\section*{Car--Parrinello dynamics: equations of motion and conserved energy}

Car--Parrinello dynamics treats the Kohn--Sham orbitals as classical coordinates that move together with the ions. The seven problems below derive its equations of motion and its conserved energy, and then solve them for small vibrations of a model Na$_2$ molecule. At each \textbf{Predict}, write down your answer before reading on.

\subsection*{Premises and conventions}

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in bohr ($a_0$) and energies in hartree ($E_h$). The ions are classical particles with masses $M_I$ and positions $\mathbf R_I$. The orthonormal orbitals $\psi_i$ have fixed occupations $f_i>0$ and give the density $n=\sum_i f_i|\psi_i|^2$. The Kohn--Sham energy is
\begin{equation}\label{eq:ks}
E_{\rm KS}=\sum_i f_i\langle\psi_i|-\tfrac12\nabla^2+V_{\rm ps}(\mathbf R)|\psi_i\rangle+E_{\rm Hxc}[n]+E_{\rm ion}(\mathbf R).
\end{equation}
Here $V_{\rm ps}$ is a Hermitian pseudopotential, $E_{\rm Hxc}$ is a differentiable functional for the Hartree, exchange and correlation energy, and $E_{\rm ion}$ is the repulsion of the ions. Neither the basis nor the scalar product depends on the ionic positions. In a finite basis, operators are understood as projected onto that basis. Nothing depends explicitly on time, and there is no thermostat or friction.

The Lagrangian is
\begin{equation}\label{eq:L}
L=K_e+K_{\rm ion}-E_{\rm KS}+\sum_{ij}\Lambda_{ij}\bigl(\langle\psi_i|\psi_j\rangle-\delta_{ij}\bigr),
\end{equation}
with
\begin{equation}\label{eq:K}
K_e=\mu\sum_i\langle\dot\psi_i|\dot\psi_i\rangle,\qquad K_{\rm ion}=\tfrac12\sum_I M_I\dot{\mathbf R}_I^2 .
\end{equation}
The fictitious mass $\mu>0$ has the dimension energy $\times$ time$^2$. In our convention the fictitious kinetic energy $K_e$ carries no factor $\tfrac12$ and no occupation. It is distinct from the quantum kinetic energy, which is part of $E_{\rm KS}$. The multipliers form a Hermitian matrix, $\Lambda_{ij}^*=\Lambda_{ji}$, which makes $L$ real.

\subsection*{Problem 1. The gradient of the energy}

Find the first-order change of $E_{\rm KS}$ when orbitals and ions are displaced.

\textbf{Solution.} The density changes by $\delta n=\sum_i f_i(\delta\psi_i^*\,\psi_i+\text{c.c.})$, where c.c.\ is the complex conjugate. With $v_{\rm Hxc}=\delta E_{\rm Hxc}/\delta n$, the density functional changes by $\int v_{\rm Hxc}\,\delta n\,d^3r$.

\textbf{Predict.} Does the occupation multiply this contribution in the same way as it multiplies the one-electron terms?

It does, because $\delta n$ contains $f_i$. The terms therefore combine into one Hermitian operator, $H=-\tfrac12\nabla^2+V_{\rm ps}+v_{\rm Hxc}$:
\begin{equation}\label{eq:dE}
\delta E_{\rm KS}=\sum_i f_i\bigl(\langle\delta\psi_i|H|\psi_i\rangle+\text{c.c.}\bigr)+\sum_I\frac{\partial E_{\rm KS}}{\partial\mathbf R_I}\cdot\delta\mathbf R_I .
\end{equation}
The partial derivative is taken at fixed orbitals. We have not assumed that the orbitals minimise the energy.

\subsection*{Problem 2. The equations of motion}

Derive the Euler--Lagrange equations of \eqref{eq:L}.

\textbf{Solution.} Varying the real and imaginary parts of $\psi_i$ is equivalent to varying $\psi_i$ and $\psi_i^*$ independently. Equations \eqref{eq:L}--\eqref{eq:dE} give
\begin{equation}
\frac{\delta L}{\delta\dot\psi_i^*}=\mu\dot\psi_i,\qquad
\frac{\delta L}{\delta\psi_i^*}=-f_iH\psi_i+\sum_j\Lambda_{ij}\psi_j .
\end{equation}
The time derivative of the first expression equals the second:
\begin{equation}\label{eq:orb}
\boxed{\mu\ddot\psi_i=-f_iH\psi_i+\sum_j\Lambda_{ij}\psi_j .}
\end{equation}

\textbf{Predict.} Will the multipliers also appear in the force on an ion?

They will not, since by our premises the overlaps $\langle\psi_i|\psi_j\rangle$ do not contain $\mathbf R_I$. At fixed orbitals the density is fixed as well, which leaves
\begin{equation}\label{eq:ion}
\boxed{M_I\ddot{\mathbf R}_I=-\frac{\partial E_{\rm KS}}{\partial\mathbf R_I}
=-\sum_i f_i\Bigl\langle\psi_i\Bigm|\frac{\partial V_{\rm ps}}{\partial\mathbf R_I}\Bigm|\psi_i\Bigr\rangle-\frac{\partial E_{\rm ion}}{\partial\mathbf R_I}.}
\end{equation}
Variation of the multipliers returns the constraints $S_{ij}\equiv\langle\psi_i|\psi_j\rangle=\delta_{ij}$.

\subsection*{Problem 3. The multipliers}

Express $\Lambda_{ij}$ through the orbitals and their velocities.

\textbf{Solution.} The constraints hold at all times, so their time derivatives vanish.

\textbf{Predict.} How often must you differentiate them before $\Lambda$ enters?

Twice, because $\Lambda$ appears in the accelerations:
\begin{equation}\label{eq:S2}
\ddot S_{ji}=\langle\ddot\psi_j|\psi_i\rangle+2\langle\dot\psi_j|\dot\psi_i\rangle+\langle\psi_j|\ddot\psi_i\rangle=0 .
\end{equation}
Write $H_{ji}=\langle\psi_j|H|\psi_i\rangle$. Projecting \eqref{eq:orb} onto $\psi_j$ gives $\mu\langle\psi_j|\ddot\psi_i\rangle=-f_iH_{ji}+\Lambda_{ij}$. Exchanging the indices and conjugating gives $\mu\langle\ddot\psi_j|\psi_i\rangle=-f_jH_{ji}+\Lambda_{ij}$, since $H$ and $\Lambda$ are Hermitian. Inserting both into \eqref{eq:S2} yields
\begin{equation}\label{eq:lamgen}
\Lambda_{ij}=\tfrac12(f_i+f_j)H_{ji}-\mu\langle\dot\psi_j|\dot\psi_i\rangle .
\end{equation}
For equal occupations $f_i=f$ this becomes
\begin{equation}\label{eq:lam}
\boxed{\Lambda_{ij}=f\langle\psi_j|H|\psi_i\rangle-\mu\langle\dot\psi_j|\dot\psi_i\rangle .}
\end{equation}
The order of the indices is reversed on the right, which matters for complex orbitals.

Conversely, \eqref{eq:orb} with the multipliers \eqref{eq:lamgen} implies
\begin{equation}
\mu\ddot S_{ji}=\sum_k\bigl[\Lambda_{ik}(S_{jk}-\delta_{jk})+\Lambda_{kj}(S_{ki}-\delta_{ki})\bigr].
\end{equation}
This is linear and homogeneous in $S_{ij}-\delta_{ij}$. Orbitals that start with $S_{ij}=\delta_{ij}$ and $\dot S_{ij}=0$ therefore remain orthonormal.

\subsection*{Problem 4. The conserved energy}

Find the energy that the motion conserves. Then compare the force \eqref{eq:ion} with the force on the Born--Oppenheimer surface $E_{\rm BO}(\mathbf R)$, the minimum of $E_{\rm KS}$ over orthonormal orbitals.

\textbf{Solution.} Insert \eqref{eq:orb} into $\dot K_e=\mu\sum_i(\langle\dot\psi_i|\ddot\psi_i\rangle+\text{c.c.})$. In the conjugate of the multiplier term, exchange the indices and use $\Lambda_{ji}^*=\Lambda_{ij}$:
\begin{equation}
\dot K_e=-\sum_i f_i\bigl(\langle\dot\psi_i|H|\psi_i\rangle+\text{c.c.}\bigr)
+\sum_{ij}\Lambda_{ij}\bigl(\langle\dot\psi_i|\psi_j\rangle+\langle\psi_i|\dot\psi_j\rangle\bigr).
\end{equation}

\textbf{Predict.} How much work do the constraint forces do?

None: the last bracket is $\dot S_{ij}=0$. For the ions, \eqref{eq:ion} gives $\dot K_{\rm ion}=-\sum_I\dot{\mathbf R}_I\cdot\partial E_{\rm KS}/\partial\mathbf R_I$. Comparison with \eqref{eq:dE} shows that $\dot K_e+\dot K_{\rm ion}=-\dot E_{\rm KS}$. Hence
\begin{equation}\label{eq:cons}
\boxed{E_{\rm cons}=K_e+K_{\rm ion}+E_{\rm KS}=\text{constant}.}
\end{equation}
This holds for every $\mu>0$, however far the orbitals are from the minimum. The physical energy $K_{\rm ion}+E_{\rm KS}$ equals $E_{\rm cons}-K_e$, so it falls by whatever $K_e$ gains.

Now let the minimising orbitals depend differentiably on $\mathbf R$. They satisfy $f_iH\psi_i=\sum_j\Lambda_{ij}\psi_j$, so the orbital part of \eqref{eq:dE} reduces to $\sum_{ij}\Lambda_{ij}\,\delta S_{ij}=0$. At the minimum, the force \eqref{eq:ion} thus equals $-\partial E_{\rm BO}/\partial\mathbf R_I$.

\subsection*{Problem 5. A pseudopotential model of Na$_2$}

Place two ions of unit charge and mass $M$ on the $z$ axis at $\pm d/2$, with $E_{\rm ion}=1/d$. Each acts on an electron at distance $r$ through the assumed pseudopotential $v(r)=-\operatorname{erf}(r/r_c)/r$. Two valence electrons occupy one real orbital, so $f=2$. Take $E_{\rm Hxc}$ to be half the Hartree energy, which includes the exchange of this singlet and omits correlation. Use two orthonormal oscillator functions of width $b$, fixed at the origin:
\begin{equation}
\phi_0=\frac{e^{-r^2/2b^2}}{(\pi b^2)^{3/4}},\qquad
\phi_2=\frac{2z^2/b^2-1}{\sqrt2}\,\phi_0,\qquad
\psi=\phi_0\cos\theta+\phi_2\sin\theta .
\end{equation}
Find $E_{\rm KS}$ as a function $E(\theta,d)$.

\textbf{Solution.} The oscillator matrix elements of $-\tfrac12\nabla^2$ are $3/(4b^2)$ for $\phi_0$, $7/(4b^2)$ for $\phi_2$, and $-\sqrt2/(4b^2)$ between them. The two electrons therefore have the kinetic energy
\begin{equation}
T=\frac1{b^2}\Bigl(\tfrac32+2\sin^2\theta-\sqrt2\sin\theta\cos\theta\Bigr).
\end{equation}

\textbf{Predict.} The density is a polynomial times a Gaussian. Can all its Coulomb integrals be generated from those of a plain Gaussian?

They can, by differentiation. Working out the derivatives shows that $\phi_0\phi_2=b^2\partial_z^2\phi_0^2/(2\sqrt2)$ and $\phi_2^2=(1+b^2\partial_z^2+\tfrac18b^4\partial_z^4)\phi_0^2$. Thus $\psi^2=D_z\phi_0^2$, where
\begin{equation}
D_z=1+\alpha b^2\partial_z^2+\beta b^4\partial_z^4,\qquad
\alpha=\sin^2\theta+\frac{\sin\theta\cos\theta}{\sqrt2},\qquad
\beta=\frac{\sin^2\theta}{8}.
\end{equation}
Two unit Gaussian charges with profiles $e^{-r^2/w_1^2}$ and $e^{-r^2/w_2^2}$, a distance $X$ apart, have the Coulomb energy $G_w(X)=\operatorname{erf}(X/w)/X$ with $w^2=w_1^2+w_2^2$. The cloud $\phi_0^2$ has width $b$, and $v$ is the attraction to such a charge of width $r_c$. Integration by parts turns the even derivatives in $z$ into derivatives in $X$. For two electrons and two ions,
\begin{equation}
V=-4\,D_XG_s(X)\big|_{X=d/2},\qquad s=\sqrt{b^2+r_c^2}.
\end{equation}
With $n=2\psi^2$, half the Hartree energy is the Coulomb integral $J$ of $\psi^2$ with itself, so $J=D_X^2G_{\sqrt2b}(X)$ at $X=0$. The Taylor series of the error function gives
\begin{equation}
b^{2l}G_{\sqrt2b}^{(2l)}(0)=\frac{\sqrt{2/\pi}}{b}\,\frac{(-1)^l(2l)!}{2^l\,l!\,(2l+1)} .
\end{equation}
Using $l=0,\dots,4$, we obtain
\begin{equation}
J=\frac{\sqrt{2/\pi}}{b}\Bigl[1-\tfrac23\alpha+\tfrac35(\alpha^2+2\beta)-\tfrac{30}{7}\alpha\beta+\tfrac{35}{3}\beta^2\Bigr].
\end{equation}
The energy of the model is
\begin{equation}\label{eq:E}
E(\theta,d)=T+V+J+\frac1d .
\end{equation}

\subsection*{Problem 6. The dynamics of the dimer}

Reduce \eqref{eq:orb} and \eqref{eq:ion} to equations for $\theta$ and $d$. Find the multiplier and the conserved energy.

\textbf{Solution.} The unit vector $\chi=-\phi_0\sin\theta+\phi_2\cos\theta$ is orthogonal to $\psi$. In terms of it, $\dot\psi=\dot\theta\chi$ and $\ddot\psi=\ddot\theta\chi-\dot\theta^2\psi$.

\textbf{Predict.} Which component of \eqref{eq:orb} moves the orbital, and which fixes $\Lambda$?

The component along $\chi$ moves it: $\mu\ddot\theta=-2\langle\chi|H|\psi\rangle$. By \eqref{eq:dE}, $\partial E/\partial\theta=4\langle\chi|H|\psi\rangle$. The density is axially symmetric and even in $z$, so the forces on the ions are axial and opposite. Ions started with opposite axial velocities stay at $\pm d/2$. With the reduced mass $m=M/2$,
\begin{equation}\label{eq:dimer}
2\mu\ddot\theta=-\frac{\partial E}{\partial\theta},\qquad
m\ddot d=-\frac{\partial E}{\partial d},\qquad
E_{\rm cons}=\mu\dot\theta^2+\tfrac12m\dot d^{\,2}+E .
\end{equation}
The component along $\psi$ gives $\Lambda=2\langle\psi|H|\psi\rangle-\mu\dot\theta^2$, in agreement with \eqref{eq:lam}. Since $J$ is quadratic in the density, $\int v_{\rm Hxc}\,n\,d^3r=2J$, and so
\begin{equation}\label{eq:lamdimer}
\Lambda=T+V+2J-\mu\dot\theta^2 .
\end{equation}
The last term supplies the centripetal force that keeps $\psi$ on the unit circle.

\subsection*{Problem 7. The vibrating Na$_2$ model}

Take $M=22.99$ amu and the assumed parameters $r_c=3\,a_0$ and $b=3.5\,a_0$. Compare two assumed fictitious masses, $\mu=400$ and $\mu=40000$ atomic units. In the harmonic approximation, find the normal modes and follow the energy through a slow vibration of bond amplitude $a=0.1\,a_0$. All resulting numbers belong to this model.

\textbf{Solution.} Solving $\partial E/\partial\theta=\partial E/\partial d=0$ numerically with \eqref{eq:E} gives $\theta_0=0.189$ rad, $d_0=6.04\,a_0$ and $E_0=-0.3509\,E_h$. At rest in this state, \eqref{eq:lamdimer} gives $\Lambda=-0.309\,E_h$. The second derivatives there are
\begin{equation}
\begin{aligned}
A&=\partial_\theta^2E=0.687\,E_h,\\
B&=\partial_\theta\partial_dE=-0.0507\,E_h/a_0,\\
C&=\partial_d^2E=0.0121\,E_h/a_0^2 .
\end{aligned}
\end{equation}
Since $A>0$ and $AC>B^2$, the point is a local minimum. With $y=\theta-\theta_0$ and $x=d-d_0$, the equations \eqref{eq:dimer} become, to first order,
\begin{equation}\label{eq:lin}
2\mu\ddot y=-Ay-Bx,\qquad m\ddot x=-By-Cx .
\end{equation}
In Born--Oppenheimer motion the orbital stays at its minimum, $y=-Bx/A$. The spring constant is then $k=C-B^2/A=0.00839\,E_h/a_0^2$, and $\omega_{\rm BO}=\sqrt{k/m}$. We quote frequencies as wavenumbers $\tilde\nu=\omega/(2\pi c)$, with $c$ the speed of light, so $\tilde\nu_{\rm BO}=138.86$ cm$^{-1}$.

\textbf{Predict.} Is the Car--Parrinello bond vibration faster or slower than this?

Setting $x,y\propto\cos\omega t$ in \eqref{eq:lin} gives $(A-2\mu\omega^2)(C-m\omega^2)=B^2$, with the two positive roots
\begin{equation}\label{eq:modes}
\omega_\pm^2=\frac12\left[\frac{A}{2\mu}+\frac Cm\pm\sqrt{\Bigl(\frac{A}{2\mu}-\frac Cm\Bigr)^2+\frac{2B^2}{\mu m}}\right].
\end{equation}
The lower root satisfies $0<A-2\mu\omega_-^2<A$. Therefore
\begin{equation}
m\omega_-^2=C-\frac{B^2}{A-2\mu\omega_-^2}<k ,
\end{equation}
and the vibration is slower. Expanding to first order in $\mu$ gives $(m+2\mu B^2/A^2)\,\omega_-^2=k$. The orbital, which follows the bond, adds to its inertia, and to this order
\begin{equation}\label{eq:shift}
\frac{\omega_-}{\omega_{\rm BO}}-1\simeq-\frac{\mu B^2}{mA^2}.
\end{equation}

To excite the slow mode alone, start from rest with $x=a$ and $y=\eta a$, where $\eta=-B/(A-2\mu\omega_-^2)$. Then $x=a\cos\omega_-t$ and $y=\eta x$.

\textbf{Predict.} At which point of the cycle is the physical energy lowest?

For this mode, \eqref{eq:lin} gives $A\eta^2+2B\eta+C=(2\mu\eta^2+m)\omega_-^2$. The three parts of the conserved energy are therefore
\begin{equation}
\begin{aligned}
K_e&=\mu\eta^2a^2\omega_-^2\sin^2\omega_-t,\\
K_{\rm ion}&=\tfrac12ma^2\omega_-^2\sin^2\omega_-t,\\
E-E_0&=\bigl(\mu\eta^2+\tfrac12m\bigr)a^2\omega_-^2\cos^2\omega_-t .
\end{aligned}
\end{equation}
Their sum is the constant $E_{\rm cons}-E_0=(\mu\eta^2+\tfrac12m)a^2\omega_-^2$, as \eqref{eq:cons} requires. The physical energy is lowest when the bond passes through $d_0$, where $K_e$ peaks. The two fictitious masses give:

\begin{center}
\begin{tabular}{lcc}
\hline
$\mu$ (atomic units) & $400$ & $40000$\\
\hline
$\tilde\nu_+$ (cm$^{-1}$) & $6430$ & $650$\\
$\tilde\nu_-$ (cm$^{-1}$) & $138.84$ & $137.37$\\
$\omega_-/\omega_{\rm BO}-1$ from \eqref{eq:modes} (\%) & $-0.0104$ & $-1.07$\\
$\omega_-/\omega_{\rm BO}-1$ from \eqref{eq:shift} (\%) & $-0.0104$ & $-1.04$\\
$E_{\rm cons}-E_0$ (meV) & $1.141$ & $1.142$\\
peak of $K_e$ (meV) & $2.38 \times 10^{-4}$ & $0.0255$\\
\hline
\end{tabular}
\end{center}

The larger fictitious mass brings the fast mode closer to the bond vibration and shifts that vibration further below its Born--Oppenheimer frequency. Twice in each period the physical energy of the model dimer dips by the peak of $K_e$, which is $0.0208$\% of $E_{\rm cons}-E_0$ for the smaller mass and $2.24$\% for the larger. For both masses, $K_e+K_{\rm ion}+E_{\rm KS}$ stays constant.

How large can $\mu$ become before the bond vibration departs from its Born--Oppenheimer frequency? The plot shows the fast mode $\tilde\nu_+$ and the slow mode $\tilde\nu_-$ of \eqref{eq:modes} against $\mu$ at fixed $A$, $B$, $C$ and $m$, together with the wavenumber of the orbital oscillating alone between fixed ions, for which $\omega=\sqrt{A/(2\mu)}$. The slow mode stays close to $\tilde\nu_{\rm BO}$ while the fast mode lies far above it, as for the two marked masses of the table, but it bends downwards as the modes approach their avoided crossing near $\mu=mA/(2C)=5.9 \times 10^{5}$ atomic units.

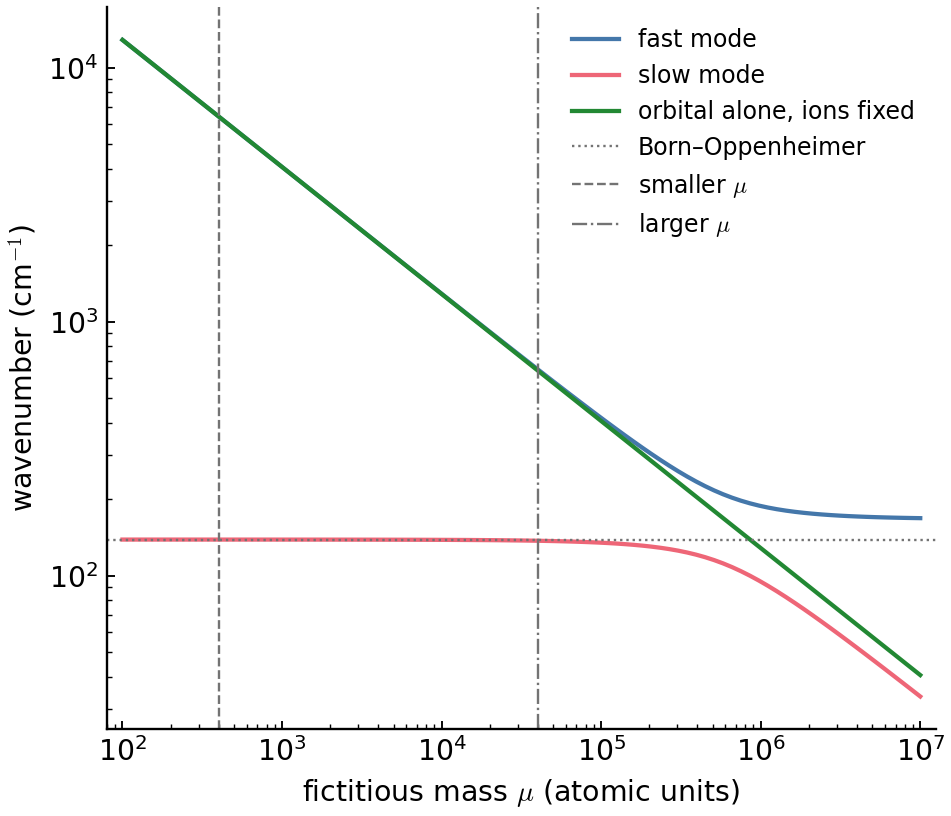

